Dear colleague,

In the model below, the bulk instability field of the normal state, which is its supercooling limit where it lies below the thermodynamic critical field, follows from one curve and one field scale. I take an unbounded metal with a spherical Fermi surface, Fermi speed v, weak-coupling s-wave pairing and no scattering. A uniform field B acts on the orbital phase of the pairs; spin splitting and Landau quantisation of single electrons are left out. Units are SI, e > 0, k is Boltzmann's constant and γ is Euler's. The average ⟨…⟩ runs over directions u of the velocity, at angle θ to B.

Equation and scales

At frequencies ω = (2n+1)πkT/ħ, n ≥ 0, the linearised Eilenberger and gap equations for the pair amplitude f and gap Δ are

(2ω + v u·Π)f = 2Δ/ħ,  Δ ln(T/Tc) = 2πkT Σ (⟨f⟩ − Δ/ħω),

with Π = ∇ + 2ieA/ħ and vector potential A. Hence f = (2/ħ)∫₀^∞ ds exp(−2ωs − sv u·Π)Δ. For Δ I take the lowest Landau level, uniform along B. Its overlap with itself after the displacement sv u is exp(−q²v²s² sin²θ/4), where q² = 2eB/ħ. The frequency sum produces 1/sinh x, with x = 2πkTs/ħ.

The material parameters form one length, L = ħv/(2πkTc), and one field,

B* = ħ/(2eL²) = 2π²(kTc)²/(eħv²).

With t = T/Tc and b = Bc2/B* = q²L², the instability field Bc2 obeys the Helfand–Werthamer equation

ln t = ∫₀^∞ [G(px²) − 1] dx/sinh x,  (1)

where G(y) = ⟨exp(−y sin²θ)⟩ and p = b/(4t²). The right side falls monotonically from 0 to −∞ as p grows, so each p gives one t and one b = 4pt². At fixed t, therefore, Bc2 scales as (Tc/v)². The regimes are set by 2√p, the ratio of the thermal length L/t to the magnetic length 1/q.

Small p: near Tc

Here G ≈ 1 − 2y/3 + 4y²/15. The integrals of x²/sinh x and x⁴/sinh x are 7ζ(3)/2 and 93ζ(5)/2, so

ln t ≈ −a₁b/t² + a₂b²/t⁴,  a₁ = 7ζ(3)/12,  a₂ = 31ζ(5)/40.

Inverting to second order in ε = 1 − t gives

b ≈ (ε/a₁)(1 + cε),  c = a₂/a₁² − 3/2 = 0.134.  (2)

The slope at Tc has magnitude |dBc2/dT| = B*/(a₁Tc). Since c is positive, the curve starts above its tangent.

Large p: near zero temperature

In the term of (1) containing G, add and subtract 1/x, and start the integrals at a small δ. As δ → 0, the integral of 1/sinh x becomes −ln(δ/2), and that of G/x becomes −ln(δ√p) − γ/2 − ⟨ln sinθ⟩. With ⟨ln sinθ⟩ = ln 2 − 1, both δ and ln t cancel:

ln(b/b₀) = 2∫₀^∞ (1/sinh x − 1/x) G(px²) dx,  (3)

where b₀ = exp(2 − γ)/4 = 1.037. The integral is negative and rises to zero as p → ∞, so b grows monotonically to b₀ on cooling. At T = 0, then, q² = exp(2 − γ)(πkTc/ħv)², or

Bc2(0) = 1.33 Φ₀/(2πξ₀²) = 0.727 Tc |dBc2/dT|.  (4)

Here Φ₀ = πħ/e, ξ₀ = ħv/(πΔ₀), and Δ₀ = π exp(−γ)kTc is the BCS gap. The two coefficients are exp(2 + γ)/π² and a₁b₀.

For the leading correction, split the integral in (3) at x₁, with 1/√p ≪ x₁ ≪ 1. Below x₁ the bracket is −x/6, and ∫₀^Y G dy ≈ [ln(4Y) + γ]/2 for large Y. Above x₁, G ≈ 1/(2y), which comes from electrons moving nearly along the field. The two parts are −[ln(4px₁²) + γ]/(24p) and (ln x₁ + 6C)/(12p), where C = −0.170 is the limit, as δ → 0, of

∫_δ^∞ (1/sinh x − 1/x) dx/x² − (ln δ)/6.

In the sum x₁ cancels, and 4p ≈ b₀/t² gives

b ≈ b₀ − (2/3)t² ln(t₁/t),  t₁ = exp(1 − 6C)/2 = 3.77.  (5)

I place the crossover where (2) and (5) meet, at t = 0.611. There p = 0.36, and both forms exceed the numerical solution of (1) by 8.1%.

The plot below shows the two forms of b against t, with numerical solutions of (1) as points; no material parameter enters. The points follow (2) near Tc and (5) at low temperature, where they level off at b₀ = 1.037. Each form rises well above the points once it is carried past the crossover, so the lower of the two is the one to use.

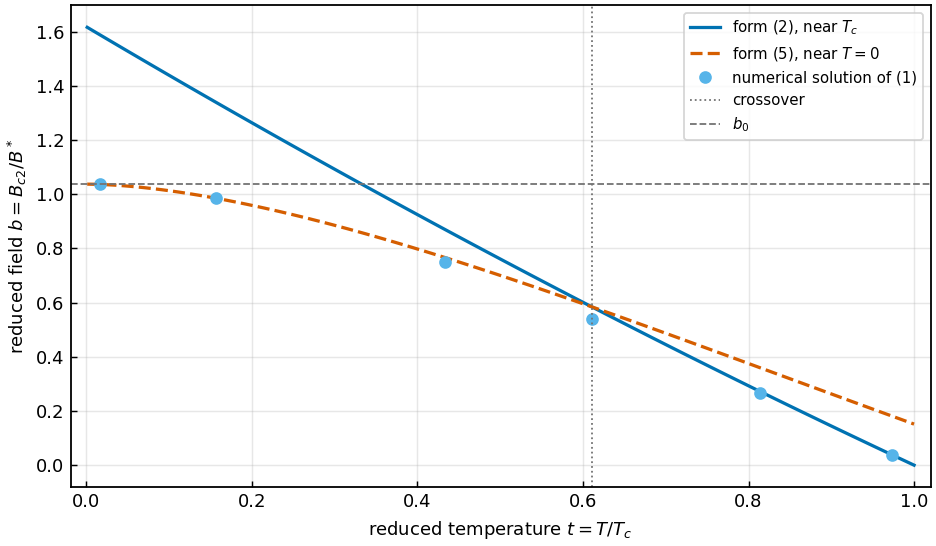

When Bc2 is a supercooling field

The density of states per spin, N, brings in a second field, the thermodynamic Bc. BCS theory gives Bc(0) = Δ₀√(μ₀N) and, near Tc, Bc ≈ πkTc ε√[8μ₀N/(7ζ(3))]. Where Bc2 < Bc, the normal state is metastable between the two fields, and Bc2 is its bulk supercooling limit. At Tc the ratio Bc2/Bc tends to √2 κ, with the Ginzburg–Landau parameter

κ = 6πkTc/[eħv²√(7ζ(3)μ₀N)].

By (4), the ratio at T = 0 is 1.26 times its value at Tc. For κ < 0.560 it is thus below 1 at both ends of the temperature range, and for κ > 1/√2 above 1 at both. Between these values it crosses 1 at an intermediate temperature.

Numbers

For your aluminium I use a model metal with assumed Tc = 1.2 K, assumed v = 1.5 × 10⁶ m/s and a parabolic band of assumed mass m = 1.4 electron masses, so that N = m²v/(2π²ħ³). The results are the model's. With the pairing cutoff at the Debye temperature of Al, 428 K (compiled value, Wikipedia), Tc is 0.0028 of the cutoff, which meets the weak-coupling premise.

The model has ξ₀ = 1.72 μm, B* = 0.143 mT and a slope of magnitude 0.169 mT/K at Tc. Its curve passes through these points:

p | t | b from (1) | b from (2) | b from (5) | Bc2 in mT
0.01 | 0.973 | 0.0379 | 0.0379 | 0.181 | 0.00540
0.1 | 0.814 | 0.265 | 0.271 | 0.359 | 0.0378
1 | 0.433 | 0.750 | 0.870 | 0.767 | 0.107
10 | 0.157 | 0.984 | 1.34 | 0.985 | 0.140

With κ = 0.0078, the model lies deep in the supercooling regime. At T = 0 it has Bc2 = 0.148 mT against Bc = 10.6 mT. As you lower the field, its normal state stays metastable down to 1.1% of Bc near Tc, and down to 1.4% of Bc at zero temperature.